PROBLEM

A silicon nitride tip touches the basal plane of graphite. Its end is a paraboloid with radius of curvature R = 100 nm. The model takes an assumed work of adhesion w = 0.2 J/m² and an assumed effective modulus E* = 25 GPa for the pair. Outside the contact, of radius a, the surfaces attract with a constant stress s₀ as long as their gap is below h₀, and not at all beyond. The range h₀ is assumed equal to half the lattice constant of AB graphite along its stacking axis, whose compiled value is 6.7076 Å (Lebedeva 2016, 297 K).

Find the transition parameter λ, the contact radius at zero load, and the pull-off force when the load is lowered slowly.

Premises: linear elasticity, no friction, slopes small enough to treat both bodies as half-spaces. Load P, pressure p and approach δ count positive in compression.

SOLUTION, AS MARGIN COMMENTS

[1] On E*. A normal point force F shifts the two surfaces by a total of u = F/(πE*ρ) at distance ρ. Graphite fits this form: the elasticity of a hexagonal crystal is isotropic about its axis, and a half-space has no length of its own, which leaves 1/ρ. The tip is taken as isotropic, and E* collects both compliances.

[2] On replacing p by a simpler function. Let c be the radius where the attraction ends, and define

g(t) = ∫ₜᶜ r p(r) dr / √(r² − t²).

The angular integral of 1/ρ between circles of radii r and s is 4∫ dt/√((r² − t²)(s² − t²)), taken from 0 to the smaller radius. Hence

u(r) = (4/πE*) ∫₀ʳ g(t) dt / √(r² − t²),  P = 4 ∫₀ᶜ g(t) dt.

In the contact u = δ − r²/(2R), which requires g = (E*/2)(δ − t²/R) for t < a. In the annulus p = −s₀, so g = −s₀√(c² − t²) for a < t < c.

[3] On the condition that fixes δ. Inverting the definition gives p(r) = −(2/π)∫ᵣᶜ g′(t) dt/√(t² − r²). A jump J of g at t = a would add −(2J/π)/√(a² − r²) to the contact pressure. For J > 0 the tension would be unbounded, against the cap s₀. For J < 0 the surfaces would overlap just outside a, as [4] shows. So J = 0, and

δ = a²/R − 2s₀√(c² − a²)/E*.

[4] On whether the annulus is consistent. The gap is h = r²/(2R) − δ + u. Subtracting the contact form of g, continued past a, leaves

h(r) = (4/πE*) ∫ₐʳ G(t) dt/√(r² − t²),  G = g − (E*/2)(δ − t²/R).

A jump J gives G(a) = J, hence the sign used in [3]. With J = 0, G starts from zero and grows with t, also beyond c, where g = 0. Putting t = r sin ψ shows that h then grows with r. The gap is therefore below h₀ inside c and above it outside.

[5] On the gap at c. Write m = c/a, q = √(m² − 1), θ = atan q. With t = c cos φ, φ runs from 0 to θ, and h(c) = h₀ becomes

(a²/πR)[q + (m² − 2)θ] + (4s₀a/πE*)[qθ − m + 1] = h₀.

Separating unit area costs w = s₀h₀. Multiplying by s₀/w makes the right side 1.

[6] On the load. The annulus contributes ∫ₐᶜ √(c² − t²) dt = (a²/2)(m²θ − q). Inserting δ gives, with K = 4E*/3,

P = Ka³/R − 2s₀a²[q + m²θ].

[7] On the scaling. Set A = a(K/(πwR²))^(1/3) and λ = 2s₀(R/(πwK²))^(1/3). Then s₀a²/(πwR) = λA²/2 and 4s₀²a/(πwE*) = 4λ²A/3, so that

(λA²/2)[q + (m² − 2)θ] + (4λ²A/3)[qθ − m + 1] = 1,
P/(πwR) = A³ − λA²[q + m²θ].

[8] On solving the pair. Choose m, not A. The first equation is then a quadratic αA² + βA = 1, where α = (λ/2)[q + (m² − 2)θ] and β = (4λ²/3)[qθ − m + 1]. Both brackets vanish at m = 1. Their derivatives with respect to q are 2qθ + 2q²/m² and θ + q/m² − q/m, positive because θ > sin θ = q/m. The one positive root is

A = 2/(β + √(β² + 4α)).

[9] On the two ends. For λ → ∞ at fixed A, m must tend to 1. The brackets behave as 4q³/3, q²/2 and 2q, so (2/3)A(λq)² → 1 and P/(πwR) → A³ − √(6A³), with minimum −3/2.

For λ → 0 at fixed A, m must grow without bound, and P/(πwR) → A³ − 2. The load bracket exceeds the first gap bracket by 2θ < π, so P/(πwR) > A³ − 2 − πλA². The minimum of this bound tends to −2. The scaled pull-off force thus has the limits 2 and 3/2.

[10] On λ against the Tabor parameter μ = (Rw²/(E*²z₀³))^(1/3). Take the surface law σ(z) = (8w/3z₀)[(z₀/z)³ − (z₀/z)⁹], with tension positive. Its work from z₀ to infinity is w and its peak is 16w/(9√3 z₀). Equating the peak to s₀ gives λ = 1.16 μ. This factor belongs to that matching rule; here z₀ = 16h₀/(9√3) = 0.344 nm and μ = 0.539.

[11] On the numbers.

h₀ = 0.335 nm
s₀ = w/h₀ = 0.596 GPa
K = 4E*/3 = 33.3 GPa
(R/(πwK²))^(1/3) = 0.523 GPa⁻¹
λ = 2 × 0.596 GPa × 0.523 GPa⁻¹ = 0.624
length unit (πwR²/K)^(1/3) = 5.73 nm
force unit πwR = 62.8 nN

Zero load: P = 0 has the root m = 1.40, with A = 1.55. Hence a = 1.55 × 5.73 nm = 8.91 nm, and the attraction reaches out to c = 12.5 nm.

Pull-off: from that state the load falls without reversal as m rises, down to a minimum at m = 2.00, where A = 0.756 and P/(πwR) = −1.68. There

a = 4.34 nm, c = 8.67 nm, δ = −0.170 nm,
P = −1.68 × 62.8 nN = −105 nN.

Lowering the load further leaves no neighbouring equilibrium, so the contact becomes unstable at this point.

The load P is plotted against the contact radius a for R = 100 nm, w = 0.2 J/m², E* = 25 GPa and h₀ = 0.335 nm, together with the two limits from [9] in the same length and force units. The curve for λ = 0.624 crosses zero load between the crossings of the two limits, and the depth of its minimum also lies between theirs.

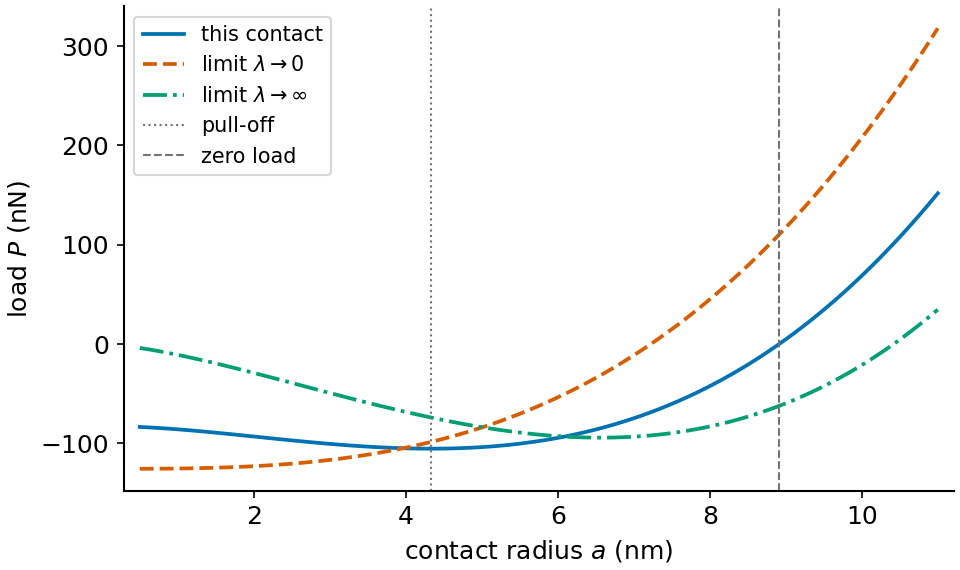

[12] On the answer. For this model pair, λ = 0.624, the contact radius at zero load is 8.91 nm, and the pull-off force has magnitude 105 nN. It lies between the limiting values (3/2)πwR = 94.2 nN and 2πwR = 126 nN.